# Viscous normal stress at a cylindrical oxidation front

The oxide on a convex silicon corner is modelled as a viscous shell around a cylindrical core. Oxidation makes new oxide at the core surface, and this pushes the older oxide outward. The circumference of each oxide ring then grows, and the viscous resistance to this stretching loads the core surface. The sections below derive the normal stress at that surface, check it by a power balance, and put it into a form suited to a moving-boundary solver.

## 1. Premises and conventions

Cylindrical coordinates $(r,\theta,z)$ have their axis on the centre line of the core. The silicon occupies $r<a$ and the oxide occupies $a<r<B$. The premises are as follows.

1. The silicon is rigid and at rest.
2. The oxide motion is radial and axisymmetric, with velocity $v(r)$ counted positive outward. There is no motion along $z$.
3. Oxide keeps its density once it has formed, so the flow in the shell is incompressible.
4. The oxide is a Newtonian liquid of uniform viscosity $\eta$.
5. Inertia and body forces are omitted.
6. The outer surface carries no traction. Stresses are counted relative to the ambient pressure, and surface tension is omitted.
7. The oxide next to the core moves outward with velocity $u>0$, so $v(a)=u$.

Tensile stress is positive and compressive stress is negative. The pressure $p$ is positive in compression. The velocity $u$ belongs to the oxide material. It differs from the velocity of the interface, which moves inward as silicon is consumed.

A corner occupies a sector of the full cylinder. By premise 2, each plane $\theta=\text{const}$ has zero normal velocity and zero shear stress. The full-cylinder solution therefore also solves the sector problem when these two conditions are imposed on the sector's edges. The corner is treated here with those edge conditions.

## 2. Oxide velocity produced by the reaction

Let the interface recede into the silicon at speed $s$, so that $\dot a=-s$, and let one volume of silicon become $\Omega$ volumes of oxide. In a short time $dt$, the silicon consumed per unit axial length has cross-sectional area $2\pi a\,s\,dt$. The new oxide has area $2\pi a\,\Omega s\,dt$.

The oxide that touched the interface at the start of this interval has moved to $a+u\,dt$, while the interface has moved to $a-s\,dt$. To first order in $dt$, the new oxide fills an area $2\pi a(u+s)\,dt$ between them. Equating the two areas gives

$$u=(\Omega-1)s. \tag{1}$$

An expansion ratio $\Omega>1$ thus gives an outward oxide velocity. The stress derivation below uses $u$ itself, so it holds for any source of this velocity.

## 3. Velocity field

Incompressibility requires the same volume flow through every cylinder in the shell. Per unit axial length this flow is $2\pi r v$, hence

$$\frac{d(rv)}{dr}=0,\qquad v(r)=\frac{C}{r}.$$

The condition $v(a)=u$ sets $C=ua$, so

$$v(r)=\frac{ua}{r}. \tag{2}$$

The radial strain rate is the velocity gradient. The hoop strain rate is the relative growth rate of the circumference $2\pi r$:

$$\dot\varepsilon_{rr}=\frac{dv}{dr}=-\frac{ua}{r^2},\qquad
\dot\varepsilon_{\theta\theta}=\frac{v}{r}=\frac{ua}{r^2},\qquad
\dot\varepsilon_{zz}=0. \tag{3}$$

Their sum is zero, as incompressibility demands. Each oxide element is stretched around the core and thinned at the same rate along the radius.

## 4. Stresses and force balance

For an incompressible Newtonian liquid, each normal stress is $-p$ plus $2\eta$ times the corresponding strain rate:

$$\sigma_{rr}=-p-\frac{2\eta ua}{r^2},\qquad
\sigma_{\theta\theta}=-p+\frac{2\eta ua}{r^2},\qquad
\sigma_{zz}=-p. \tag{4}$$

The shear stresses vanish because the shear rates of a purely radial, axisymmetric flow vanish.

The pressure follows from the radial force balance. Take an element of unit axial length between $r$ and $r+dr$, with opening angle $d\theta$. Its two curved faces contribute the net outward force

$$\left[(r+dr)\,\sigma_{rr}(r+dr)-r\,\sigma_{rr}(r)\right]d\theta
=\frac{d(r\sigma_{rr})}{dr}\,dr\,d\theta .$$

Each flat side face carries the force $\sigma_{\theta\theta}\,dr$. This force is inclined to the tangential direction at the element's centre by $d\theta/2$, so the two faces together contribute the radial force $-2\sigma_{\theta\theta}\,dr\sin(d\theta/2)$. To leading order this is $-\sigma_{\theta\theta}\,dr\,d\theta$. With inertia and body forces omitted, the sum vanishes:

$$\frac{d(r\sigma_{rr})}{dr}=\sigma_{\theta\theta}. \tag{5}$$

Inserting (4) on the left gives

$$\frac{d}{dr}\left(-rp-\frac{2\eta ua}{r}\right)
=-p-r\frac{dp}{dr}+\frac{2\eta ua}{r^2}.$$

The right side of (5) is $-p+2\eta ua/r^2$. Subtraction leaves $r\,dp/dr=0$, so the pressure is uniform across the shell.

Its value follows from the traction-free outer surface, $\sigma_{rr}(B)=0$:

$$p=-\frac{2\eta ua}{B^2}. \tag{6}$$

The pressure is negative for $u>0$. The mean normal stress $(\sigma_{rr}+\sigma_{\theta\theta}+\sigma_{zz})/3=-p$ is therefore tensile.

## 5. Normal stress at the interface

Substitution of (6) into (4) gives the stress field

$$\sigma_{rr}(r)=-2\eta ua\left(\frac1{r^2}-\frac1{B^2}\right),\qquad
\sigma_{\theta\theta}(r)=2\eta ua\left(\frac1{r^2}+\frac1{B^2}\right). \tag{7}$$

At $r=a$ the normal stress is

$$\boxed{\;\sigma_{rr}(a)=-2\eta ua\left(\frac1{a^2}-\frac1{B^2}\right)\;} \tag{8}$$

Since $B>a$ and $u>0$, this stress is compressive. The outward normal of the core is $+\hat{\mathbf r}$, so the oxide exerts the traction $\sigma_{rr}(a)\hat{\mathbf r}$ on the silicon. This traction points inward.

The same result follows without the pressure. Expanding the derivative in (5) gives

$$\frac{d\sigma_{rr}}{dr}=\frac{\sigma_{\theta\theta}-\sigma_{rr}}{r}
=\frac{4\eta ua}{r^3}.$$

Integration from $a$ to the traction-free surface yields

$$\sigma_{rr}(a)=-\int_a^B\frac{4\eta ua}{r^3}\,dr
=-2\eta ua\left(\frac1{a^2}-\frac1{B^2}\right). \tag{9}$$

This form shows the origin of the load. The difference between hoop and radial stress pulls each curved oxide layer inward, and the core surface supports the accumulated pull of all layers.

## 6. Power balance

The factor and the sign in (8) can be checked by energy conservation. The viscous power dissipated per unit volume is $2\eta(\dot\varepsilon_{rr}^2+\dot\varepsilon_{\theta\theta}^2)$. With (3), the power dissipated per unit axial length is

$$P=\int_a^B 2\eta\,\frac{2u^2a^2}{r^4}\,2\pi r\,dr
=4\pi\eta u^2a^2\left(\frac1{a^2}-\frac1{B^2}\right).$$

The traction-free outer surface supplies no power. At the inner surface the outward normal of the oxide is $-\hat{\mathbf r}$, so the traction acting on the oxide is $-\sigma_{rr}(a)\hat{\mathbf r}$. The material there moves with velocity $u\hat{\mathbf r}$, and the power supplied is

$$-2\pi a\,u\,\sigma_{rr}(a)
=4\pi\eta u^2a^2\left(\frac1{a^2}-\frac1{B^2}\right)=P.$$

The growing interface thus supplies the power that the flow dissipates. A positive dissipation requires $\sigma_{rr}(a)<0$ when $u>0$.

## 7. Dependence on thickness and curvature

Let $d=B-a$ be the oxide thickness. Equation (8) becomes

$$\sigma_{rr}(a)=-\frac{2\eta u}{a}\left[1-\frac{a^2}{(a+d)^2}\right]. \tag{10}$$

At fixed $a$ and $u$, the bracket grows with $d$. The compressive stress therefore grows with oxide thickness. Its two limits are

$$\sigma_{rr}(a)\to-\frac{4\eta ud}{a^2}\quad(d/a\to0),\qquad
\sigma_{rr}(a)\to-\frac{2\eta u}{a}\quad(d/a\to\infty).$$

At fixed $d$ and $u$, both $1/a$ and the bracket decrease as $a$ increases. A sharper convex corner thus carries the larger compressive stress. For $a\to\infty$ at fixed $d$, the stress tends to zero, which is the flat-surface limit of the model.

A concave corner needs its own geometry. Let the silicon occupy $r>A$, let the free oxide surface lie at $b<A$, and let the oxide at the interface move towards the axis with speed $u$. Then $v=-uA/r$, and the condition $\sigma_{rr}(b)=0$ gives $p=2\eta uA/b^2$. The interface stress is

$$\sigma_{rr}(A)=-2\eta uA\left(\frac1{b^2}-\frac1{A^2}\right).$$

The normal stress is compressive in this case too. The pressure, however, is positive on the concave side and negative on the convex side. The sign of the interface normal stress therefore does not distinguish the two corners, whereas the sign of the pressure does.

## 8. Use in a moving-boundary solver

**Evaluation of the stress.** Divide the shell into $N$ cells of width $\delta=d/N$. Suppose that the solver has the nodal velocities (2) and the pressure (6), but replaces the gradient at the interface by a one-sided difference:

$$\frac{v(a+\delta)-v(a)}{\delta}=-\frac{u}{a+\delta}.$$

The gradient given by (3) is $-u/a$. The computed stress $\sigma_\delta$ therefore differs from (8) by

$$\sigma_\delta-\sigma_{rr}(a)=2\eta u\left(\frac1a-\frac1{a+\delta}\right)
=\frac{2\eta u\,\delta}{a(a+\delta)}.$$

The difference is positive, so this formula makes the stress less compressive. Division by $|\sigma_{rr}(a)|$ gives the relative error

$$\epsilon=\frac{B^2}{N(a+\delta)(B+a)}. \tag{11}$$

For a thin shell, $B\to a$ and $\delta\to0$, so $\epsilon\to1/(2N)$. The relative error then depends on the number of cells and no longer on the corner radius.

Two alternatives avoid this difference error. The first takes the gradient from incompressibility, $dv/dr=-v/r$, which gives $-u/a$ at the interface. The second integrates the force balance cell by cell. With nodes $r_i=a+i\delta$, equation (9) becomes

$$\sigma_{rr}(a)=-2\eta ua\sum_{i=0}^{N-1}
\left(\frac1{r_i^2}-\frac1{r_{i+1}^2}\right).$$

The inner terms cancel in pairs, and the sum reproduces (8) for every $N$.

**Motion of the boundaries.** The outer surface moves with the oxide, so $\dot B=v(B)=ua/B$. Together with $\dot a=-s$ and (1), this gives

$$\frac{d}{dt}\left[B^2+(\Omega-1)a^2\right]
=2ua-2(\Omega-1)as=0. \tag{12}$$

The bracket is conserved for constant $\Omega$, even when $s$ changes with time. If growth starts from a bare core of radius $a_i$, the bracket has the initial value $\Omega a_i^2$. Hence

$$B^2=\Omega a_i^2-(\Omega-1)a^2. \tag{13}$$

An explicit Euler step of length $\Delta t$ moves the radii to $a-s\Delta t$ and $B+(ua/B)\Delta t$. The terms linear in $\Delta t$ cancel in the bracket of (12), but the quadratic terms remain:

$$\Delta\left[B^2+(\Omega-1)a^2\right]
=\left[\left(\frac{ua}{B}\right)^2+(\Omega-1)s^2\right]\Delta t^2.$$

To interpret this change, compare the oxide area $\pi(B^2-a^2)$ with the area $\pi\Omega(a_i^2-a^2)$ that the consumed silicon supplies. Their difference is $\pi[B^2+(\Omega-1)a^2-\Omega a_i^2]$. Each Euler step therefore adds spurious oxide of cross-sectional area $\pi$ times the change above. Updating $a$ first and then computing $B$ from (13) removes this area error.

The flow equations contain no time derivative. The stress at each step is therefore set by the current values of $a$, $B$, $u$ and $\eta$.

## 9. Numerical illustration

Consider a convex trench corner with a core radius of 30 nm at 1100 °C. The model oxide has an assumed thickness of 20 nm and an assumed viscosity of 2 × 10¹¹ Pa s. The interface recedes at an assumed speed of 0.02 nm/s, with an assumed expansion ratio of 2.2. Temperature enters through the viscosity and the recession speed, both of which are assigned to the stated temperature.

The outer radius is $B=a+d$, or 50 nm. Equation (1) gives an oxide velocity $u$ of 0.0240 nm/s. Equation (8) then gives the interface normal stress

$\sigma_{rr}(a)$ = **−205 MPa**.

The negative sign means that the oxide presses on the corner. At the same radius, (7) gives a hoop stress of 435 MPa, and (6) gives a pressure of −115 MPa. If the oxide grew from a bare core, (13) gives an initial core radius of 40.3 nm.

With 10 cells across the oxide, the one-sided difference of Section 8 would return −185 MPa instead. By (11), its relative error is 9.77 %. These values belong to the model with the assumed parameters. At fixed geometry, the stress is proportional to the product $\eta u$, so doubling either factor doubles the compressive load on the corner.

The compressive stress at the interface rises steeply as the core radius shrinks, and at each radius a thicker oxide brings it closer to the thick-shell limit $-2\eta u/a$. The curves show $\sigma_{rr}(a)$ from (8) against $a$ for three oxide thicknesses, together with this limit. The viscosity is held at 2 × 10¹¹ Pa s and the oxide velocity $u$ at 0.0240 nm/s.

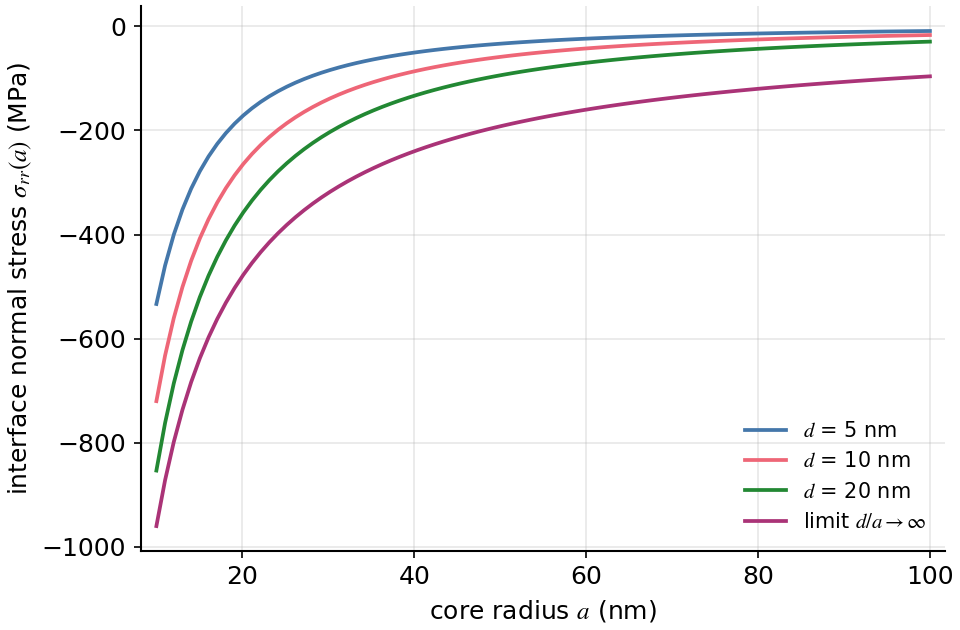

